# Coherence time of a sodium line from photoelectron counts in a short gate

## Question

I have an exercise on photoelectron noise in silicon. A sodium lamp is filtered to a single narrow line at 589 nm, and one polarisation and one spatial mode reach the detector. The detector is idealised: it counts every photoelectron separately, with no dark counts, dead time or afterpulses. It is opened for 0.2 ns at a time, and successive openings start 10 ns apart.

The readings are made up for the exercise and rounded as shown:

| Quantity | Reading | Rounded to nearest |
|---|---|---|
| gates opened, $N$ | 10¹³ | exact |
| gates with one photoelectron, $N_1$ | 4.003 × 10⁸ | 10⁵ |
| gates with two photoelectrons, $N_2$ | 14310 | 10 |
| gates with three or more | 0 | exact |

How do I get the mean count rate and the coherence time of the light, with honest error bars? And would a gate of 1 ns have been a better choice?

## Answer

The rate follows from the mean count. The coherence time follows from the excess of the variance over the mean, which here is carried by the gates with two photoelectrons.

### The model

Take the light as thermal: its field is a stationary, circular complex Gaussian process. Let the normalised field coherence have modulus

$$|g(\tau)|=e^{-|\tau|/t_c},$$

so $t_c$ is the $1/e$ time of the **field** coherence. For a given intensity $I(t)$, let photoelectrons be generated as a Poisson process with rate proportional to $I(t)$. Gate timings are taken as free of error.

Let $W$ be that rate integrated over a gate of length $T$. The Poisson moments at fixed $W$, averaged over $W$, give

$$\langle n\rangle=\langle W\rangle=m,\qquad \langle n(n-1)\rangle=\langle W^2\rangle .$$

The variance of $n$ is therefore $m+\mathrm{Var}(W)$. The Gaussian moment theorem gives $\langle I(t)I(t')\rangle=\langle I\rangle^2\,(1+|g(t-t')|^2)$, hence

$$\mathrm{Var}(n)=m+\frac{m^2}{M},\qquad \frac1M=\frac1{T^2}\int_0^T\!\!\int_0^T e^{-2|t-t'|/t_c}\,dt\,dt'. \tag{1}$$

Collecting pairs of times with equal separation $s$ turns this into a single integral:

$$\frac1M=\frac2{T^2}\int_0^T (T-s)\,e^{-2s/t_c}\,ds=\frac{t_c}{T}-\frac{t_c^2}{2T^2}\left(1-e^{-2T/t_c}\right).$$

With $x=2T/t_c$ this is a function of one variable,

$$\frac1M=f(x)=\frac{2(x-1+e^{-x})}{x^2}=2\int_0^1(1-u)\,e^{-xu}\,du. \tag{2}$$

The last form shows that $f$ falls steadily from 1 at $x=0$ towards 0 at large $x$. Each value of $1/M$ between 0 and 1 therefore belongs to one value of $t_c$.

### From the counts to the parameters

Let $S=N_1+2N_2$ be the total number of photoelectrons. The estimates of the moments are $m=S/N$ and $\langle n(n-1)\rangle=2N_2/N$. Define

$$G=\frac{\langle n(n-1)\rangle}{m^2}=\frac{2N N_2}{S^2},\qquad \frac1M=G-1. \tag{3}$$

A detection efficiency that multiplies the rate by a constant cancels in $G$, so it needn't be known.

The data give:

- mean count per gate $m=$ 4.0033 × 10⁻⁵
- count rate $R=m/T=$ 200.16 per millisecond
- $G=$ 1.786, so $1/M=$ 0.7858

Solving $f(x)=1/M$ numerically gives $x=$ 0.771, and $t_c=2T/x$ is 519 ps.

The excess variance $m^2/M$ is a fraction $m/M=$ 3.1 × 10⁻⁵ of the Poisson variance $m$. Using $G$ avoids subtracting two nearly equal rounded numbers.

### Errors in the counts

Treat the gates as independent. As a check with the fitted $t_c$, $|g|^2$ across the dark interval between two gates is 3.9 × 10⁻¹⁷.

The numbers of gates with one and two photoelectrons then follow a multinomial distribution. With $p_i$ estimated by $N_i/N$,

$$\mathrm{Var}(N_i)=Np_i(1-p_i),\qquad \mathrm{Cov}(N_1,N_2)=-Np_1p_2 .$$

The derivatives of $\ln G$ are

$$\frac{\partial\ln G}{\partial N_1}=-\frac2S,\qquad \frac{\partial\ln G}{\partial N_2}=\frac1{N_2}-\frac4S .$$

Inserting them into the first-order propagation formula, including the covariance, gives the counting part

$$\left(\frac{u_G}{G}\right)^2_{\rm count}=\frac1{N_2}-\frac4S+\frac{4G-1}{N}. \tag{4}$$

Rounding to a step $q$ is treated as an independent error, uniform over one step, with variance $q^2/12$. It adds

$$\left(\frac{u_G}{G}\right)^2_{\rm round}=\frac1{12}\left[\frac{4q_1^2}{S^2}+\left(\frac1{N_2}-\frac4S\right)^2q_2^2\right].$$

Together they give $u_G/G=$ 0.836 %. The term $1/N_2$ alone would give 0.836 %: the scarce double counts set the error.

For the rate, the variance of the mean is $\mathrm{Var}(n)/N$, so with rounding

$$\left(\frac{u_R}{R}\right)^2=\frac1S+\frac{G-1}{N}+\frac{q_1^2+4q_2^2}{12S^2}.$$

This gives $u_R=$ 0.02 per millisecond.

### Errors in the coherence time

Since $1/M=G-1$, its absolute error is $u_G$. Differentiating (2),

$$K(x)\equiv-x f'(x)=2f(x)-\frac{2(1-e^{-x})}{x}.$$

At fixed $T$, $d\ln t_c=-d\ln x$, and therefore

$$\frac{u_{t_c}}{t_c}=\frac{u_G}{K(x)}=\frac{G}{K(x)}\,\frac{u_G}{G}. \tag{5}$$

The factor $G/K$ is 10.1: a relative error in $G$ is multiplied by that much on its way to $t_c$. The result is $u_{t_c}=$ 44 ps, or 8.4 %.

To check the linear step, solve $f(x)=1/M$ again with $1/M$ shifted down and up by $u_G$. The resulting range is 478 ps to 566 ps, which reaches further upwards than downwards.

### The linewidth

The Fourier transform of $e^{-|\tau|/t_c}$ is a Lorentzian proportional to $1/[1+(2\pi(\nu-\nu_0)t_c)^2]$, where $\nu_0$ is the line centre. Its full width at half maximum is

$$\Delta\nu=\frac1{\pi t_c},$$

which is 613 MHz, with an uncertainty of 52 MHz. Taking 589 nm as the vacuum wavelength $\lambda$, the width in wavelength is $\lambda^2\Delta\nu/c=$ 0.710 pm.

### Would the longer gate be better?

Yes, for this lamp and the same number of gates. Keep the leading term $1/N_2$ of (4), and use $N_2=N(RT)^2G/2$ from (3). Equation (5) becomes

$$\frac{u_{t_c}}{t_c}\approx\frac{1}{K(x)\,RT}\sqrt{\frac{2G}{N}}. \tag{6}$$

For a short gate, $K\to x/3=2T/(3t_c)$ and $G\to2$, so the error grows as $1/T^2$. One factor $1/T$ comes from having fewer double counts. The other comes from $1/M$ approaching 1 whatever the coherence time is.

The error from (6) falls steeply for short gates, then flattens once the gate is several coherence times long, while the short-gate limit keeps falling as $1/T^2$. Both curves show the relative error of $t_c$ against gate length, with $N=$ 10¹³ gates, $R=$ 200.16 per millisecond and $t_c=$ 519 ps held fixed, and gates with three or more counts left out. Going from the gate used to the proposed one captures most of the gain available in the plotted range.

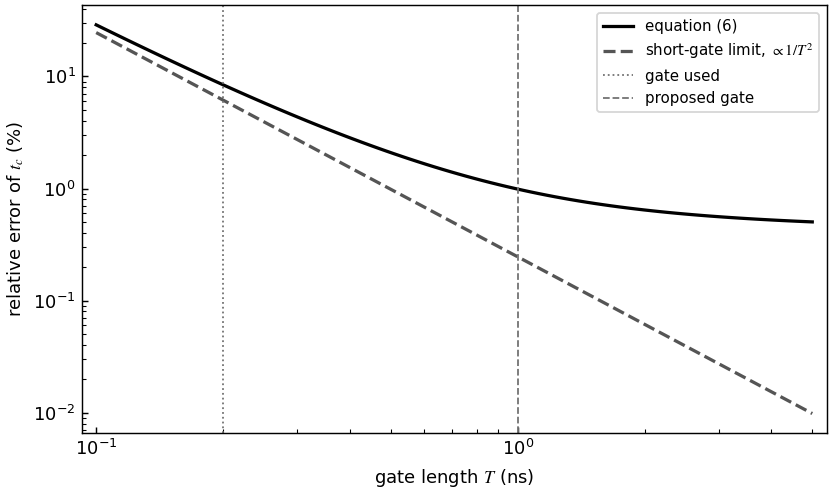

Put the fitted $R$ and $t_c$ into (6), leaving out gates with three or more counts:

| Gate | Expected $1/M$ | Relative error of $t_c$ |
|---|---|---|
| 0.2 ns | 0.786 | 8.4 % |
| 1 ns | 0.387 | 0.99 % |

### Result

- Count rate: 200.16 ± 0.02 per millisecond
- Field coherence time: 519 ± 44 ps

Both errors are standard uncertainties.